\section*{How high does a bubble cap reach into the hydrogen layer?}

Nickel-iron is plated at the floor of a through-mask opening. Part of the current, with density $i_H$ on the bare metal, forms dissolved hydrogen. A cavity in the metal holds gas, and its circular mouth has radius $r$. The question is how large $i_H$ must be for the gas to grow out through a hemispherical cap, and what changes when the cap is no longer treated as a point on the wall.

\subsection*{Premises and signs}

The height $z$ is counted from the metal into the liquid. The liquid between $z=0$ and $z=\delta$ is at rest, and at $z=\delta$ the hydrogen concentration is $c_b$. The opening is so wide that, away from the cavity, the concentration depends on $z$ alone. There is one cavity, its surroundings are flat, and the diffusion is steady with coefficient $D$. The gas consists of hydrogen and water vapour. The wetting agent gives the gas--liquid surface a uniform tension $\gamma$ and keeps the contact line pinned at the mouth until the cap has passed the hemisphere.

Two electrons form one hydrogen molecule, so the molar flux from the metal is half of $i_H/F$. The concentration falls with height at the rate
\begin{equation}
G=\frac{i_H}{2FD},\qquad c(z)=c_w-Gz,\qquad c_w=c_b+G\delta .
\label{eq:layer}
\end{equation}
Here $c_w$ is the concentration at the wall in the absence of the cavity.

\subsection*{The threshold for a very small cap}

A cap of height $h$ on a mouth of radius $r$ has a radius of curvature equal to half of $h+r^2/h$.

\textbf{Predict.} At which height is the pressure in the cap greatest?

The radius of curvature is smallest at $h=r$, where it equals $r$. The hemisphere therefore has the greatest capillary pressure, $2\gamma/r$. Let $P_0$ be the liquid pressure less the water vapour pressure. The hydrogen pressure in the hemisphere is then $P_0+2\gamma/r$. With Henry's law written as concentration per pressure, the liquid at the cap surface has the concentration
\begin{equation}
c_s=K_H\left(P_0+\frac{2\gamma}{r}\right).
\label{eq:henry}
\end{equation}

Now comes the assumption to be examined: \emph{the cap is surrounded by liquid of concentration $c_w$}. Gas then enters the cap if $c_w>c_s$, and equation \eqref{eq:layer} gives
\begin{equation}
i_H>i_0,\qquad
i_0=\frac{2FD}{\delta}\left[K_H\left(P_0+\frac{2\gamma}{r}\right)-c_b\right].
\label{eq:i0}
\end{equation}
The bracket is taken to be positive.

\subsection*{What the assumption leaves out}

A hemisphere reaches up to $z=r$, where the undisturbed liquid holds less hydrogen than at the wall.

\textbf{Predict.} The correction should replace $c_w$ by the concentration at some effective height. Is that height $r/2$, $r$, or something else?

The mean height of a hemispherical surface supports the first answer. With the polar angle $\theta$ measured from the $z$ axis,
\begin{equation}
\langle z\rangle=r\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac r2 .
\label{eq:mean}
\end{equation}
But the mouth is covered by gas, and no hydrogen forms on that disc. A balance over the liquid around the cap accounts for both effects.

\subsection*{A balance over hemispheres}

Draw a hemisphere of radius $\rho>r$ around the centre of the mouth. Let $m(\rho)$ be the average of $c$ over its surface, and let $U$ be the amount of hydrogen entering the cap per unit time.

\textbf{Predict.} How much hydrogen leaves through the large hemisphere per unit time?

The metal inside it is a ring of area $\pi(\rho^2-r^2)$ and supplies $DG$ per unit area. The cap removes $U$. In the steady state the rest leaves through the surface of area $2\pi\rho^2$:
\begin{equation}
-2\pi D\rho^2\,\frac{dm}{d\rho}=\pi(\rho^2-r^2)DG-U .
\label{eq:balance}
\end{equation}
At the cap $m(r)=c_s$. Integration from $r$ to $\rho$ gives
\begin{equation}
m(\rho)=c_s-\frac G2\left(\rho-2r+\frac{r^2}{\rho}\right)
+\frac{U}{2\pi D}\left(\frac1r-\frac1\rho\right).
\label{eq:m}
\end{equation}

\textbf{Predict.} What must this expression become far from the cap, but still deep inside the layer?

For $r\ll\rho\ll\delta$ it must approach the average of the undisturbed profile. By the same integral as in \eqref{eq:mean}, that average is $c_w-G\rho/2$. The terms in $1/\rho$ fade, and comparison of the constants gives
\begin{equation}
c_w=c_s+Gr+\frac{U}{2\pi Dr},
\qquad\text{so}\qquad
U=2\pi Dr\,(c_w-c_s-Gr).
\label{eq:U}
\end{equation}
The effective height is $r$. Half of it is the mean height of the cap. The other half comes from the covered disc: its missing supply $\pi r^2DG$, divided by $2\pi Dr$, lowers the concentration at the cap by $Gr/2$.

\subsection*{The corrected threshold}

\textbf{Predict.} Set $U=0$ and use $c_w=c_b+G\delta$. Does the threshold rise or fall?

The condition becomes $G(\delta-r)=c_s-c_b$. The same concentration difference must now be built up over a shorter distance, so the current must be larger. To first order in $r/\delta$,
\begin{equation}
i_H>i_1,\qquad i_1=i_0\left(1+\frac r\delta\right).
\label{eq:i1}
\end{equation}
This is the condition for gas to enter the hemisphere. A bubble that grows through this shape has to meet it. Caps of other heights have their own balances, so \eqref{eq:i1} is stated as a necessary condition.

\subsection*{Is the first order complete?}

One step needs checking. The cap disturbs the layer, and the disturbance must vanish at $z=\delta$. Does this alter $c_w$ at first order?

By \eqref{eq:m}, the disturbance far from the cap is $A/\rho$ with
\begin{equation}
A=-\left(\frac{Gr^2}{2}+\frac{U}{2\pi D}\right).
\end{equation}
It must add no flux at the metal and be zero at $z=\delta$. Image sources of strength $(-1)^nA$ at the heights $\pm2n\delta$, with $n=1,2,\dots$, meet both conditions. At the mouth they add
\begin{equation}
\frac{A}{\delta}\sum_{n=1}^{\infty}\frac{(-1)^n}{n}=-\frac{A\ln2}{\delta}
\end{equation}
to the concentration. With this term added to $c_w$ in \eqref{eq:U}, the uptake obeys
\begin{equation}
U\left(1-\frac{r\ln2}{\delta}\right)
=2\pi Dr\left[G\left(\delta-r+\frac{r^2\ln2}{2\delta}\right)-(c_s-c_b)\right].
\label{eq:full}
\end{equation}
For $r\ll\delta$ the factor on the left is positive, so the bracket decides the sign of $U$. Setting the bracket to zero gives, through second order,
\begin{equation}
\frac{i_H}{i_0}=1+\frac r\delta+\left(1-\frac{\ln2}{2}\right)\frac{r^2}{\delta^2}.
\label{eq:second}
\end{equation}
The outer edge of the layer enters at second order. The first correction in \eqref{eq:i1} stands.

\subsection*{The size in a model opening}

The following values are assumed for a model bath and opening; they are not measured properties of a particular bath.

\begin{center}
\begin{tabular}{ll}
\hline
Assumed quantity & Value\\
\hline
mouth radius $r$ & 2 $\mu$m\\
layer thickness $\delta$ & 50 $\mu$m\\
surface tension with wetting agent $\gamma$ & 35 mN/m\\
pressure $P_0$ & 95 kPa\\
Henry coefficient $K_H$ & 8 × 10⁻⁶ mol/(m$^3$\,Pa)\\
diffusion coefficient $D$ & 4 × 10⁻⁹ m$^2$/s\\
concentration $c_b$ & 0.1 mol/m$^3$\\
total current density & 200 A/m$^2$\\
\hline
\end{tabular}
\end{center}

\textbf{Predict.} Which two entries fix the relative correction?

They are $r$ and $\delta$. The capillary pressure is 35 kPa, and the concentration at the cap is 1.04 mol/m$^3$. The results are:

\begin{center}
\begin{tabular}{ll}
\hline
Result for the model & Value\\
\hline
threshold without correction $i_0$ & 14.51 A/m$^2$\\
first correction $i_0r/\delta$ & 0.580 A/m$^2$\\
corrected threshold $i_1$ & 15.09 A/m$^2$\\
relative first correction & 4.0 \%\\
relative second-order term & 0.10 \%\\
\hline
\end{tabular}
\end{center}

As a share of the total current, the hydrogen threshold moves from 7.26 \% to 7.55 \%.

How does this compare with the action of the wetting agent? Let the same model bath without the agent have an assumed surface tension of 70 mN/m, with the contact line still pinned. By \eqref{eq:i0}, the agent then lowers $i_0$ by
\begin{equation}
\Delta i_\gamma=\frac{4FDK_H}{\delta r}\,\Delta\gamma ,
\end{equation}
where $\Delta\gamma$ is the reduction in surface tension. This is 4.32 A/m$^2$, which exceeds the first correction for the size of the cap. The two changes have opposite signs: the lower tension makes the hemisphere easier to fill, while the finite size makes it harder.

The threshold hydrogen current density is plotted against the mouth radius $r$ for a layer thickness of 50 $\mu$m, with surface tensions of 35 mN/m with the agent and 70 mN/m without it, and the other model values held fixed. As the mouth widens, the gap between the two $i_0$ curves narrows, while the gap between $i_0$ and $i_1$ with the agent grows. The upper edges of the two gaps cross at 6.1 $\mu$m, and for wider mouths the first correction for size exceeds the effect of the agent.

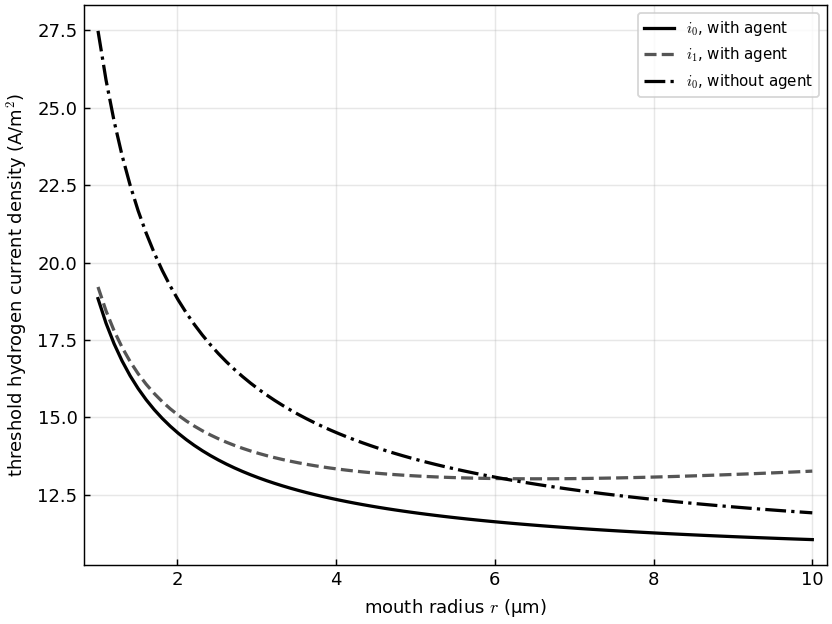

\subsection*{Check your understanding}

\textbf{Question 1.} At what mouth radius does the first correction reach one tenth of $i_0$ in the model layer?

\emph{Answer.} The radius is one tenth of $\delta$, which is 5 $\mu$m.

\textbf{Question 2.} Stirring halves $\delta$ while $r$ and the bracket in \eqref{eq:i0} stay fixed. By what factor does the first correction to the current grow?

\emph{Answer.} The threshold $i_0$ doubles and so does $r/\delta$. Their product grows by a factor of four.

\textbf{Question 3.} Suppose the mouth disc somehow supplied hydrogen to the liquid at the same rate per unit area as the metal. What would the effective height be?

\emph{Answer.} The supply inside the large hemisphere would be $\pi\rho^2DG$, and the term $r^2$ would drop out of \eqref{eq:balance}. The mean height $r/2$ would remain, and the first relative correction would be $r/(2\delta)$.